# Stored energy of nanocrystalline electroplated nickel and its equivalent dislocation density

## Problem

An electroplated Ni film has a mean linear intercept $L$ = 20 nm, averaged over all line directions. Its stored energy is modelled as grain-boundary energy.

**Data**

| Quantity | Value | Origin |
|---|---|---|
| $L$ | 20 nm | given |
| $C_{11}$ | 248.1 GPa | compiled value, Blaschke, room temperature |
| $C_{12}$ | 154.9 GPa | same |
| $C_{44}$ | 124.2 GPa | same |
| boundary energy $\gamma$ | 1 J/m² | assumed |
| Burgers vector length $b$ | 0.25 nm | assumed |

**Premises**

- Boundary normals are distributed isotropically, and every boundary has the same energy $\gamma$ per area.
- Triple lines and the film surfaces add no energy.
- Grains are fcc, randomly oriented, and have the bulk elastic constants.
- $b$ is the nearest-neighbour distance.

**Find**

- (a) the stored energy per volume and per atom;
- (b) an isotropic shear modulus $G$;
- (c) the dislocation density $\rho_\text{eq}$ that stores the same energy, at a line energy of $\tfrac12 Gb^2$ per length;
- (d) the density that results if the line energy instead depends on the dislocation spacing.

Since $\gamma$ and $b$ are assumed, the energies and densities below belong to the model film.

## Solution

### (a) Boundary energy

**Area from intercepts.** Let $S_V$ be the boundary area per volume, each boundary counted once. Pass parallel test lines through a volume $V$, with $n$ lines per perpendicular area.

- Total line length: $nV$.
- An element $dA$ whose normal makes an angle $\theta$ with the lines is crossed $n|\cos\theta|\,dA$ times.
- Crossings per line length: $P = S_V\langle|\cos\theta|\rangle$.

For isotropic normals,

$$\langle|\cos\theta|\rangle=\int_0^{\pi/2}\cos\theta\,\sin\theta\,d\theta=\tfrac12 .$$

Each crossing ends one intercept and starts the next, so $P=1/L$. Hence

$$S_V=\frac{2}{L},\qquad u=\gamma S_V=\frac{2\gamma}{L}.$$

**Check on stacked cubes of edge $a$.** Six faces, each shared by two cubes, give $S_V=3/a$. A line along the unit vector $\mathbf n$ has $(|n_x|+|n_y|+|n_z|)/a$ crossings per length. The average over directions is $3/(2a)$, so $L=2a/3$ and $2/L=3/a$, as required.

**Numbers.**

- $S_V$ = 2/(20 nm) = 1.00 × 10⁸ m⁻¹.
- $u$ = (1 J/m²)(1.00 × 10⁸ m⁻¹) = 1.00 × 10⁸ J/m³ = **100 J/cm³**.

**Per atom.** An fcc cell of edge $a_c=\sqrt2\,b$ holds four atoms, so the atomic volume is

$$\Omega=\frac{a_c^3}{4}=\frac{b^3}{\sqrt2}.$$

This gives $\Omega$ = 0.0110 nm³ and $u\Omega$ = **6.90 meV per atom**.

### (b) Shear modulus

A cubic crystal has five independent volume-conserving strain modes. In terms of the strain tensor, the stiffness is $C_{11}-C_{12}$ for two of them and $2C_{44}$ for three. An isotropic solid has stiffness $2G$ for all five.

Averaging a stiffness or compliance tensor over rotations preserves its trace on this five-dimensional space.

- **Voigt** (uniform strain, average the stiffness):

$$2G_V=\frac{2(C_{11}-C_{12})+3(2C_{44})}{5}
\;\Rightarrow\;
G_V=\frac{C_{11}-C_{12}+3C_{44}}{5}.$$

- **Reuss** (uniform stress, average the compliance):

$$\frac{1}{2G_R}=\frac15\left[\frac{2}{C_{11}-C_{12}}+\frac{3}{2C_{44}}\right]
\;\Rightarrow\;
\frac1{G_R}=\frac15\left[\frac{4}{C_{11}-C_{12}}+\frac{3}{C_{44}}\right].$$

The solution adopts the Hill mean $G=(G_V+G_R)/2$:

- $G_V$ = 93.2 GPa
- $G_R$ = 74.5 GPa
- $G$ = **83.9 GPa**

### (c) Equivalent dislocation density

Let $\rho$ be the dislocation line length per volume. With the line energy $E_\ell=\tfrac12Gb^2$, the dislocation energy per volume is $\rho E_\ell$. Equate it to the boundary energy:

$$\rho_\text{eq}\,\frac{Gb^2}{2}=\frac{2\gamma}{L}
\quad\Rightarrow\quad
\boxed{\rho_\text{eq}=\frac{4\gamma}{LGb^2}}$$

**Units.** $\gamma$ is in J/m² and $LGb^2$ in m·(J/m³)·m² = J, so $\rho_\text{eq}$ is in m⁻².

**Numbers.**

- $E_\ell$ = ½(83.9 GPa)(0.25 nm)² = 2.62 × 10⁻⁹ J/m.
- $\rho_\text{eq}$ = (1.00 × 10⁸ J/m³)/(2.62 × 10⁻⁹ J/m) = **3.82 × 10¹⁶ m⁻²**.

The choice of elastic average enters through $\rho_\text{eq}\propto1/G$:

| Average | $G$ (GPa) | $\rho_\text{eq}$ (m⁻²) |
|---|---|---|
| Voigt | 93.2 | 3.43 × 10¹⁶ |
| Hill | 83.9 | 3.82 × 10¹⁶ |
| Reuss | 74.5 | 4.29 × 10¹⁶ |

The corresponding spacing is $\rho_\text{eq}^{-1/2}$ = 5.12 nm, which is smaller than $L$. For parallel lines, a perpendicular square of side $L$ would contain $\rho_\text{eq}L^2$ = 15.3 lines on average. The density expresses the boundary energy in dislocation units; the model film itself contains no such dislocations.

### (d) Line energy that depends on spacing

Take straight screw dislocations in an isotropic medium. At distance $r$ the shear strain is $b/(2\pi r)$, and the energy density is $\tfrac12G[b/(2\pi r)]^2$. Integrate from an inner radius $r_0$ to an outer radius $R$:

$$E_\ell=\int_{r_0}^{R}\frac{Gb^2}{8\pi^2r^2}\,2\pi r\,dr
=\frac{Gb^2}{4\pi}\ln\frac{R}{r_0}.$$

This equals $\tfrac12Gb^2$ when $\ln(R/r_0)=2\pi$. For $r_0=b$ that means $R$ = 134 nm, which is larger than both $L$ and the spacing found in (c).

Now assume $r_0=b$ and $R=\rho^{-1/2}$, with no separate core energy. Set $x=b^2\rho$. The energy balance becomes

$$\frac{G}{8\pi}\,x\ln\frac1x=\frac{2\gamma}{L}
\quad\Rightarrow\quad
x\ln\frac1x=q,\qquad q=\frac{16\pi\gamma}{GL}.$$

With $y=\ln(1/x)$ this reads $y\,e^{-y}=q$. The left side peaks at $1/e$ for $y=1$. Here $q$ = 0.0300 lies below $1/e$, so there are two roots. Take $y>1$, the branch on which $\rho\to0$ as $\gamma\to0$:

- $y$ = 5.15
- $\rho=e^{-y}/b^2$ = **9.32 × 10¹⁶ m⁻²**

The ratio to (c) follows from the two line energies:

$$\frac{\rho}{\rho_\text{eq}}=\frac{Gb^2/2}{(Gb^2/4\pi)(y/2)}=\frac{4\pi}{y},$$

which is 2.44. The shorter outer radius lowers the energy per line, so more line length is needed to store the same energy.

The plot below shows the dislocation energy per volume against $\rho$ for both line energies, with $G$ = 83.9 GPa and $b$ = 0.25 nm held fixed; the horizontal line is the boundary energy $u$ for $L$ = 20 nm and $\gamma$ = 1 J/m². The constant line energy reaches $u$ at 3.82 × 10¹⁶ m⁻², whereas the lower, spacing-dependent curve reaches it only at 9.32 × 10¹⁶ m⁻².

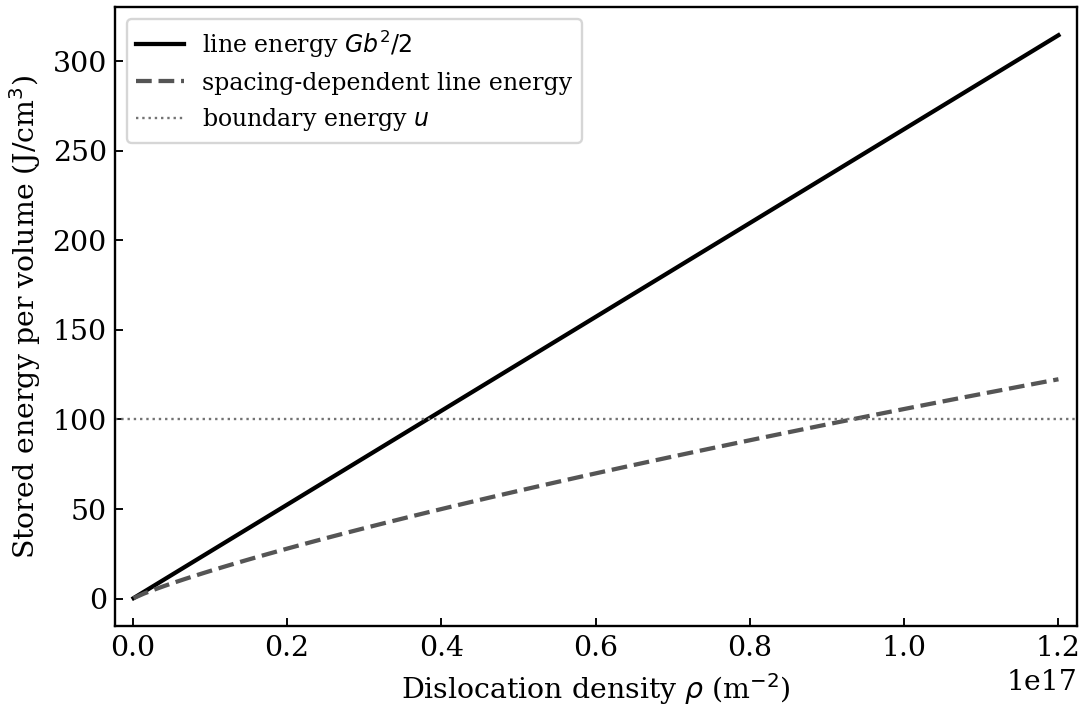

## Results

| Quantity | Model value |
|---|---|
| stored energy per volume | 100 J/cm³ |
| stored energy per atom | 6.90 meV |
| $\rho_\text{eq}$, line energy $\tfrac12Gb^2$ | 3.82 × 10¹⁶ m⁻² |
| $\rho$, spacing-dependent line energy | 9.32 × 10¹⁶ m⁻² |